## Limits and scaling of the oxygen window for a bare oxide–silicon contact

### Premises and the two boundaries

An oxide MO$_x$ touches silicon at temperature $T$. The competing phases are the silicide MSi$_z$ and SiO$_2$; silicates, other silicides and other oxides are excluded. All solids are pure, so their activities are 1, and oxygen is an ideal gas. The symbol $p$ denotes the O$_2$ partial pressure divided by the standard pressure of 1 bar.

Three positive energies describe the solids at $T$, each the negative of a standard Gibbs energy of formation from silicon, metal and O$_2$:

- $A$ for SiO$_2$, per mole of SiO$_2$ and hence per mole of O$_2$;
- $B$ for MSi$_z$, per mole of M;
- $C$ for MO$_x$, per mole of M.

Silicide formation and its reaction Gibbs energy are

$$\mathrm{MO}_x+z\,\mathrm{Si}=\mathrm{MSi}_z+\tfrac{x}{2}\mathrm{O}_2,\qquad \Delta_1=C-B+\tfrac{x}{2}RT\ln p .$$

It runs forward when $\Delta_1<0$, that is, for $p<p_{\rm low}$ with

$$RT\ln p_{\rm low}=-\tfrac{2}{x}(C-B).$$

Oxidation of silicon by the gas is

$$\mathrm{Si}+\mathrm{O}_2=\mathrm{SiO}_2,\qquad \Delta_2=-A-RT\ln p .$$

It runs forward for $p>p_{\rm high}$, with $RT\ln p_{\rm high}=-A$.

Adding the first reaction and $x/2$ times the second removes the gas:

$$\mathrm{MO}_x+\left(z+\tfrac{x}{2}\right)\mathrm{Si}=\mathrm{MSi}_z+\tfrac{x}{2}\mathrm{SiO}_2,\qquad \Delta G=C-B-\tfrac{x}{2}A .$$

The width of the window on the scale of oxygen potential is therefore

$$W\equiv RT\ln\frac{p_{\rm high}}{p_{\rm low}}=\frac{2}{x}\Delta G=\frac{2}{x}(C-B)-A .$$

For $\Delta G>0$ the clean contact is stable against both reactions when $p_{\rm low}<p<p_{\rm high}$. At $\Delta G=0$ the interval shrinks to a point, and for $\Delta G<0$ there is no window.

### Dimensional analysis

The four energies $A$, $B$, $C$ and $RT$ share one dimension, so they form three independent ratios. A useful set is

$$\gamma=\frac{2C}{xA},\qquad \sigma=\frac{2B}{xA},\qquad \tau=\frac{RT}{A}.$$

Here $\gamma$ compares the two oxides per mole of O$_2$, and $\sigma$ measures the pull of the silicide. Division of $W$ by $RT$ gives

$$w\equiv\ln\frac{p_{\rm high}}{p_{\rm low}}=\frac{\gamma-\sigma-1}{\tau}.$$

The sign of $w$ depends on $\gamma-\sigma$ alone, and the window closes on the line $\gamma=1+\sigma$. At fixed $\gamma$ and $\sigma$, $\tau$ sets the magnitude of $w$ but not its sign. For pure silicon and given $B$, the number $z$ drops out.

### Numbers for TaO$_{2.5}$, TaSi$_2$ and silicon

The setting is Ta$_2$O$_5$ on Si, written per Ta atom as TaO$_{2.5}$, so $x=5/2$ and $z=2$, at 1000 K. The energies are assumed model parameters: $A=$ 730 kJ/mol, $B=$ 115 kJ/mol and $C=$ 810 kJ/mol. All numerical results below belong to this model.

| Quantity | Model value |
|---|---|
| $\gamma$ | 0.888 |
| $\sigma$ | 0.126 |
| $\tau$ | 0.0114 |
| $\Delta G$ | -217.5 kJ per mole of Ta |
| $W$ | −174 kJ per mole of O$_2$ |
| $p_{\rm low}$ | 9.08 × 10⁻³⁰ |
| $p_{\rm high}$ | 7.40 × 10⁻³⁹ |
| $w$ | −20.9 |

The order of the boundaries is inverted: $p_{\rm high}<p_{\rm low}$. The model has no window for the bare contact.

The conclusion can be tested against errors in the assumed energies. If each of $A$, $B$ and $C$ may be wrong by at most $e$, the most favourable changes are $C+e$, $B-e$ and $A-e$. They raise $\Delta G$ by $(2+x/2)e$. Opening the window thus requires

$$e>\frac{|\Delta G|}{2+x/2},$$

which is 66.9 kJ/mol here.

### Oxygen pressure: what a closed window means

Define the driving forces per mole of O$_2$ for the two boundary reactions:

$$D_1=RT\ln\frac{p_{\rm low}}{p},\qquad D_2=RT\ln\frac{p}{p_{\rm high}},\qquad D_1+D_2=-W .$$

A positive value drives the reaction forward. If $W<0$, the sum is positive, so at least one driving force is positive at every pressure. Three regimes follow:

- For $p<p_{\rm high}$, silicide formation with release of O$_2$ is driven, while oxidation of Si by the gas is not.
- For $p_{\rm high}<p<p_{\rm low}$, both are driven.
- For $p>p_{\rm low}$, oxidation of Si by the gas is driven, while silicide formation with release of O$_2$ is not.

The combined solid-state reaction has the driving force $-\Delta G$ per mole of M in all three regimes, because it exchanges no gas.

The larger of $D_1$ and $D_2$ is smallest where they are equal, since one falls and the other rises with $p$. This occurs at $p_{\rm m}=\sqrt{p_{\rm low}p_{\rm high}}$, and the common value is $-W/2$. In the model, $p_{\rm m}=$ 2.59 × 10⁻³⁴ and the remaining driving force is 87 kJ per mole of O$_2$. Adjusting the oxygen pressure cannot reduce the larger driving force below this value.

### Formation energies: small and large regimes

The width is linear in $A$, $B$ and $C$. Each limit therefore has one correction, and the series ends there. In each row the other parameters are fixed.

| Parameter | Small: limit; correction | Large: limit; correction | Closing point |
|---|---|---|---|
| $C$ | $-A-2B/x$; $+2C/x$ | $2C/x$; $-A-2B/x$ | $C^*=B+xA/2$ |
| $B$ | $2C/x-A$; $-2B/x$ | $-2B/x$; $+2C/x-A$ | $B^*=C-xA/2$ |
| $A$ | $2(C-B)/x$; $-A$ | $-A$; $+2(C-B)/x$ | $A^*=2(C-B)/x$ |

A closing point lies in the physical range of the parameter if it is positive. In the model, $C^*=$ 1027.5 kJ/mol, above the assumed $C$, and $A^*=$ 556 kJ/mol, below the assumed $A$. The value $B^*=$ -102.5 kJ/mol is negative. Weakening the silicide to $B=0$ therefore leaves the window closed.

### Oxygen content of the oxide

To vary $x$, one must state what stays fixed. Let $g=2C/x$, the oxide stability per mole of O$_2$, and $B$ be fixed. Then

$$W=(g-A)-\frac{2B}{x}.$$

For small $x$ the silicide term dominates: $W\to-2B/x$, with correction $g-A$. For large $x$, $W\to g-A$, with correction $-2B/x$. The two terms have equal magnitude at

$$x_{\rm c}=\frac{2B}{|g-A|}.$$

If $g>A$, the window opens when $x$ exceeds $x_{\rm c}$. If $g<A$, both terms are negative, the window is closed for every $x$, and $x_{\rm c}$ separates closure dominated by the silicide from closure dominated by silica.

The model has $g=$ 648 kJ/mol, which is below $A$, and $x_{\rm c}=$ 2.80. Since $x=5/2$ is smaller, the silicide term contributes more to the closure: 92 kJ/mol against 82 kJ/mol.

### Narrow and wide separations

The pressure ratio is $p_{\rm high}/p_{\rm low}=e^w$. Near closure,

$$\frac{p_{\rm high}}{p_{\rm low}}=1+w+\frac{w^2}{2}+\dots,\qquad |w|\ll1,$$

so the relative separation of the boundaries is linear in $\Delta G$. For $|w|\gg1$ the boundaries differ by orders of magnitude. The crossover $|w|=1$ lies at

$$|\Delta G|=\frac{xRT}{2},$$

or 10.4 kJ per mole of Ta in the setting. The model value of $|\Delta G|$ exceeds it by the factor 20.9.

### Temperature

Let $\Delta H$ and $\Delta S$ of the combined reaction be independent of temperature. Then $\Delta G=\Delta H-T\Delta S$ and

$$w=\frac{2}{xR}\left(\frac{\Delta H}{T}-\Delta S\right).$$

If $\Delta H$ and $\Delta S$ have the same sign, closure occurs at $T^*=\Delta H/\Delta S$. The two regimes and their corrections are

$$w=\frac{2\Delta H}{xRT}\left(1-\frac{T}{T^*}\right)\quad(T\ll T^*),\qquad
w=w_\infty\left(1-\frac{T^*}{T}\right)\quad(T\gg T^*),$$

with $w_\infty=-2\Delta S/(xR)$. Both forms are identities; the stated ranges make the second term in each bracket small. Near closure, $w\approx w_\infty(T-T^*)/T^*$.

Two cases follow. For positive $\Delta H$ and $\Delta S$, the window is open below $T^*$. For negative $\Delta H$ and $\Delta S$, it is open above $T^*$, but there $w$ stays below $w_\infty$.

The model takes the second case with an assumed $\Delta S=$ −10 J/(mol K). Its value of $\Delta G$ at 1000 K then fixes $\Delta H=$ −228 kJ/mol.

| $T$ (K) | $w$ | $p_{\rm high}/p_{\rm low}$ |
|---|---|---|
| 800 | −26.4 | 3.43 × 10⁻¹² |
| 1000 | −20.9 | 8.15 × 10⁻¹⁰ |
| 1200 | −17.3 | 3.13 × 10⁻⁸ |

The formal closing temperature is 22750 K. It extrapolates the linear law and serves here as the scale of the entropy correction: at 1000 K, $T/T^*=$ 0.0440. The setting belongs to the low-temperature regime. Even in the formal limit $T\to\infty$, the pressure ratio would approach 2.62.

### Silicon activity and the role of $z$

Let silicon now be dissolved in an inert solid at activity $a\le1$, with the other solids still pure. The law of mass action shifts both boundaries:

$$RT\ln p_{\rm low}(a)=RT\ln p_{\rm low}(1)+\frac{2z}{x}RT\ln a,$$

$$RT\ln p_{\rm high}(a)=RT\ln p_{\rm high}(1)-RT\ln a .$$

Dilution lowers the first boundary and raises the second. Their separation becomes

$$W(a)=W(1)+nRT\ln\frac1a,\qquad n=1+\frac{2z}{x}.$$

The number $z$ now appears explicitly. For $z\ll x/2$, $n\to1$ with correction $2z/x$, and the shift comes mainly from silica. For $z\gg x/2$, $n\to2z/x$ with correction 1, and it comes mainly from the silicide. The crossover is $z=x/2$. The setting has $z=2>5/4$ and $n=$ 2.60, so the silicide boundary moves more.

For weak dilution, $a=1-\delta$ with $\delta\ll1$, expansion of the logarithm gives

$$W(a)=W(1)+nRT\left(\delta+\frac{\delta^2}{2}+\dots\right).$$

If $W(1)<0$, the window opens below the activity

$$a^*=\exp\frac{W(1)}{nRT}.$$

For $a\ll a^*$ the width obeys

$$W(a)=nRT\ln\frac1a\left[1-\frac{\ln(1/a^*)}{\ln(1/a)}\right].$$

The correction decays logarithmically: at $a=(a^*)^2$ it is still one half. In the model $a^*=$ 3.19 × 10⁻⁴, and the window opens at the oxygen pressure $p=$ 2.32 × 10⁻³⁵. Thus the closed window of the pure-silicon model can be opened by lowering the silicon activity, whereas a change of oxygen pressure at $a=1$ cannot open it.

How far must the silicon activity fall before an oxygen window opens? The plot shows both boundary pressures against $a$ for the model at 1000 K, with $x=5/2$, $z=2$ and the energies fixed at $A=$ 730 kJ/mol, $B=$ 115 kJ/mol and $C=$ 810 kJ/mol. As $a$ decreases from 1, $p_{\rm low}$ falls and $p_{\rm high}$ rises until they cross at $a^*=$ 3.19 × 10⁻⁴; to the left of the crossing, the clean contact is stable at pressures between the two lines.

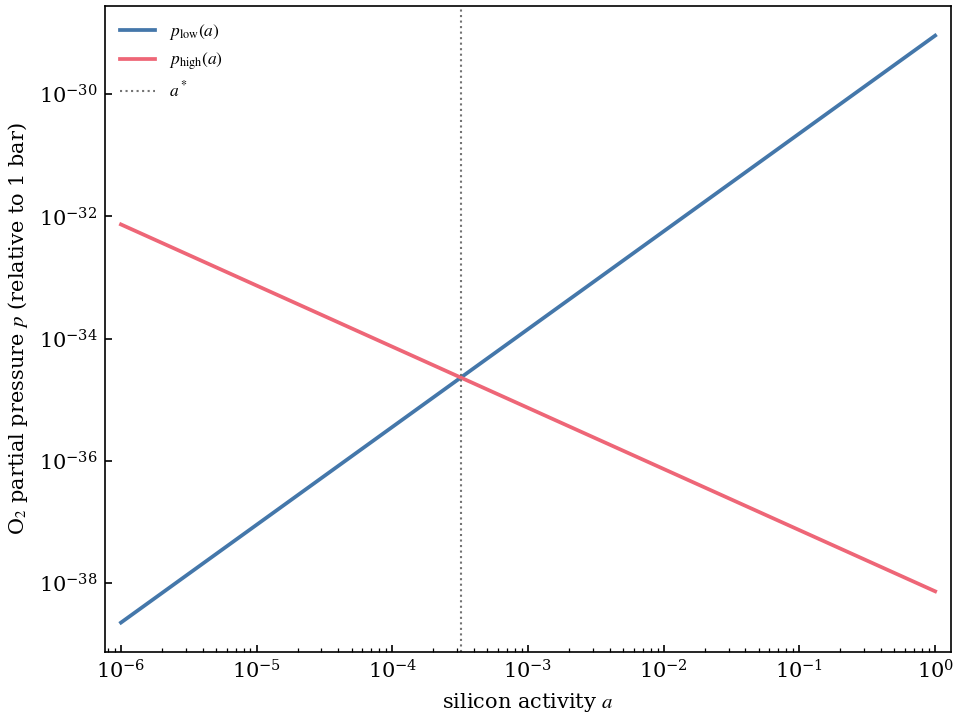

